# Stability of the Bethe–Salpeter spectrum: limits and scaling

## Theorem

For a static kernel and finitely many particle–hole pairs, the Bethe–Salpeter energies $\Omega$ are the eigenvalues of $H=\sigma M$, acting on amplitudes $(X,Y)$, with

$$M=\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix},\quad \sigma=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad A=A^\dagger,\quad B=B^T.$$

1. If $M$ is positive definite with smallest eigenvalue $m$, then $H$ is diagonalisable and every $\Omega$ is real, with $|\Omega|\ge m$.
2. In time-dependent Hartree–Fock theory (TDHF), $M$ is the Hessian of the Hartree–Fock energy (Thouless).
3. Let $A,B$ be real, $K_\pm=A\pm B$, and $K_-$ positive definite. Each negative eigenvalue of $K_+$ gives one imaginary pair $\pm\Omega$; a zero eigenvalue makes $H$ non-diagonalisable.

## Scaling of the triplet instability

Take the Pariser–Parr–Pople model of benzene: six electrons on a regular hexagon of side $\ell$, with $t,U>0$ and

$$\mathcal H=-t\sum_{\mu,\tau}\left(c^\dagger_{\mu\tau}c_{\mu+1,\tau}+\text{h.c.}\right)+U\sum_\mu n_{\mu\uparrow}n_{\mu\downarrow}+\sum_{\mu<\nu}\gamma_{\mu\nu}(n_\mu-1)(n_\nu-1),$$

where $\tau$ labels spin. At distance $\rho\ell$ the repulsion has the Ohno form

$$\gamma=\frac{U}{\sqrt{1+x^2\rho^2}},\qquad x=\frac{4\pi\varepsilon_0\ell U}{e^2},$$

and $\rho=1,\sqrt3,2$ defines $\gamma_1>\gamma_2>\gamma_3$. The three energies $t$, $U$ and $e^2/4\pi\varepsilon_0\ell$ leave two ratios, so $\Omega/t$ is a function of $u=U/t$ and $x$.

All results below concern one TDHF block about the restricted determinant: triplets of ring momentum 3, even under $\mu\to-\mu$. There

$$K_+=\begin{pmatrix}2t+p&-\sqrt2g\\-\sqrt2g&4t+s\end{pmatrix},\qquad K_-=\begin{pmatrix}2t+w&-\sqrt2w\\-\sqrt2w&4t+2w\end{pmatrix},$$

$$p=\frac{2\gamma_1-\gamma_2+\gamma_3-2U}{3},\quad s=\frac{4\gamma_1-2\gamma_2-\gamma_3-U}{3},\quad g=\frac{U-\gamma_2}{3},\quad w=\frac{\gamma_1-\gamma_3}{3}.$$

The two squared energies $\Omega_-^2\le\Omega_+^2$ solve

$$\Omega^4-T\Omega^2+D=0,\tag{1}$$

$$T=20t^2+T_1t+T_0,\qquad D=8t(t+w)\left[8t^2+2(2p+s)t+c\right],$$

with $T_1=2p+4s+10w$, $T_0=w(p+2s+4g)$ and $c=ps-2g^2$. The lower mode is imaginary for $t<t_c$, that is, for $u>u_c(x)=U/t_c$, where

$$t_c=\frac{R-2p-s}{8},\qquad R=\sqrt{(2p-s)^2+16g^2}.\tag{2}$$

| Regime | Leading behaviour and correction |
|---|---|
| $u\to0$, fixed $x$ | $\Omega_-=2t+(p+w)/2+O(U^2/t)$ |
| $t\to t_c$ | $\Omega_-^2=\Lambda(t-t_c)+O\big((t-t_c)^2\big)$ |
| $u\to\infty$, fixed $x$ | $\Omega_-^2=b_1t+b_2t^2+O(t^3/U)$ |
| $x\to\infty$ | $u_c=\frac{12}{5}\left[1+\kappa/x+O(x^{-2})\right]$ |
| $x\to0$ | $u_c=\frac{2\sqrt2}{x^2}\left[1+\frac38(7-\sqrt2)x^2+O(x^4)\right]$ |

The coefficients are

$$\Lambda=\frac{16Rt_c(t_c+w)}{T(t_c)},\qquad \kappa=\frac{20-2/\sqrt3+7/2}{25},$$

$$b_1=\frac{8wc}{T_0}<0,\qquad b_2=\frac{b_1^2-T_1b_1+8c+16w(2p+s)}{T_0}.$$

The mode thus vanishes as a square root at $u_c$, and at strong coupling its imaginary energy scales as $\sqrt{tU}$. The leading asymptotes of $u_c$ cross at $x_*=(5\sqrt2/6)^{1/2}$ = 1.09, the crossover from a nearly flat repulsion to a contact repulsion.

## Numbers

Assume $U$ = 11 eV and $\ell$ = 1.4 Å. The model then has $x$ = 1.07, within five percent of $x_*$, and

- $t_c$ = 1.71 eV and $u_c$ = 6.43;
- $\Lambda$ = 8.80 eV and $b_1$ = −11.0 eV.

The two-term expansions for large and small $x$ give $u_c$ = 4.41 and 8.40, on either side of the value from (2).

The threshold falls as $x^{-2}$ for a nearly flat repulsion and levels off at $12/5$ for a contact repulsion, as the logarithmic plot of $u_c(x)$ from (2) shows; above this curve the lower mode is imaginary. Each two-term expansion follows the curve on its own side of $x_*$, but the assumed parameters, marked at $x$ = 1.07, lie in the crossover, where neither is accurate.

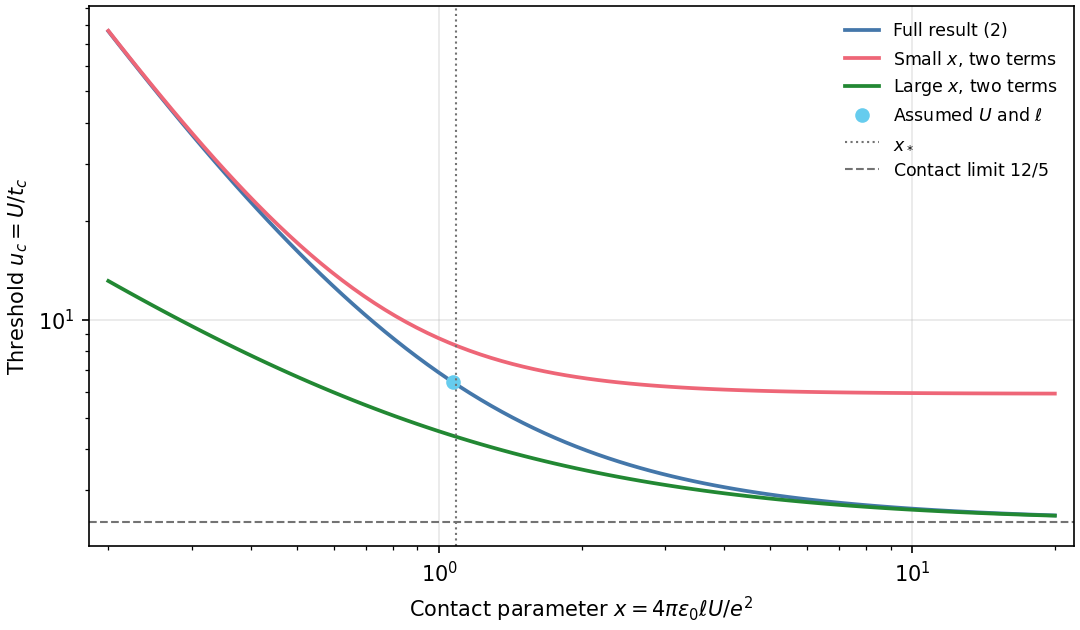

| Assumed $t$ (eV) | $u$ | Lowest eigenvalue of $K_+$ (eV) | $\Omega_-$ (eV) |
|---|---|---|---|
| 2.5 | 4.40 | 1.71 | 3.12 |
| 1.5 | 7.33 | −0.466 | 1.28 $i$ |

With the same $U$ and $x\to\infty$, the threshold rises to $5U/12$ = 4.58 eV, above both hoppings. The first row therefore owes its stability to the intersite repulsion.

## Proofs

**Statement 1.** The matrix $M^{1/2}HM^{-1/2}=M^{1/2}\sigma M^{1/2}$ is Hermitian, so $H$ is diagonalisable with real eigenvalues. Its inverse $M^{-1/2}\sigma M^{-1/2}$ has norm at most $1/m$, which gives $|\Omega|\ge m$.

**Statement 2.** Write nearby determinants as $\exp(\sum z_{ia}c_a^\dagger c_i)|0\rangle$, with $i,j$ occupied and $a,b$ empty. The TDHF blocks are $A_{ia,jb}=\langle{}_i^a|\mathcal H-E_0|{}_j^b\rangle$ and $B_{ia,jb}=\langle{}_{ij}^{ab}|\mathcal H|0\rangle$. Stationarity removes the linear term of the normalised energy, leaving

$$E-E_0=z^\dagger Az+\operatorname{Re}(z^\dagger Bz^*)+O(z^3)=\frac12\begin{pmatrix}z\\z^*\end{pmatrix}^{\!\dagger}M\begin{pmatrix}z\\z^*\end{pmatrix}+O(z^3).$$

**Statement 3.** In the variables $P=X+Y$, $Q=X-Y$, $H$ maps $(P,Q)$ to $(K_-Q,K_+P)$. Hence the $\Omega^2$ are the eigenvalues of $K_-K_+$, which is similar to $K_-^{1/2}K_+K_-^{1/2}$. By Sylvester's law of inertia, this has as many negative eigenvalues as $K_+$. If $K_+P_0=0$ with $P_0\ne0$, then $(0,K_-^{-1}P_0)\mapsto(P_0,0)\mapsto0$ is a Jordan chain.

**Ring matrices.** The orbitals $e^{i\pi k\mu/3}/\sqrt6$ with $k=0,\pm1$ are occupied. The bond orders at separations $d=1,2,3$ are $2/3,0,-1/3$, and exchange adds $-\gamma_d/2$ times each to the Fock matrix. The gaps for $k\to k+3$ are therefore

$$\Delta_k=4(t+\gamma_1/3)\cos(\pi k/3)-(-1)^k\gamma_3/3.$$

The Hartree terms of the kernel cancel for triplets, leaving $A_{kk'}=\Delta_k\delta_{kk'}-v_{k-k'}$ and $B_{kk'}=-v_{k-k'+3}$, where

$$6v_q=U+2\gamma_1\cos(\pi q/3)+2\gamma_2\cos(2\pi q/3)+(-1)^q\gamma_3.$$

Projection on the even combination of $k=\pm1$ and on $k=0$ gives $K_\pm$. The trace and determinant of $K_-K_+$ give (1).

**Threshold.** Since $w>0$ and $\det K_-=8t(t+w)$, $K_-$ is positive definite. At $t=0$, $K_+$ has the diagonal element $p<0$, while its quadratic form on $(1,-\sqrt2)$ is $p+2s+4g=(10\gamma_1-9\gamma_2-\gamma_3)/3>0$. Thus $c<0$ and $T_0>0$. The determinant of $K_+$, the square bracket in $D$, consequently has one positive root, (2). Below it $K_+$ has one negative eigenvalue; above it $K_+$ is positive definite.

**Limits in $u$.** For small $u$, first-order perturbation theory gives $\Omega_-=A_{11}=2t+(p+w)/2$. Near $t_c$, (1) gives $\Omega_-^2\simeq D/T$, and $\det K_+$ has slope $2R$, which yields $\Lambda$. For large $u$, inserting $b_1t+b_2t^2$ in (1) and matching orders $t$ and $t^2$ yields $b_1$ and $b_2$.

**Limits in $x$.** For large $x$, $\gamma\simeq U/(x\rho)$, and linearising (2) gives

$$t_c\simeq\frac{5U}{12}-\frac{20\gamma_1-2\gamma_2+7\gamma_3}{60}.$$

For small $x$, $\gamma\simeq U-h\rho^2+\eta\rho^4$ with $h=Ux^2/2$ and $\eta=3Ux^4/8$. The constant cancels, leaving $p\simeq-h+3\eta$, $s\simeq2h-10\eta$ and $g\simeq h-3\eta$, so

$$t_c\simeq\frac{h}{\sqrt2}-\frac{7\sqrt2-2}{4}\,\eta.$$

Expanding $U/t_c$ in each case gives the two tabulated forms of $u_c$.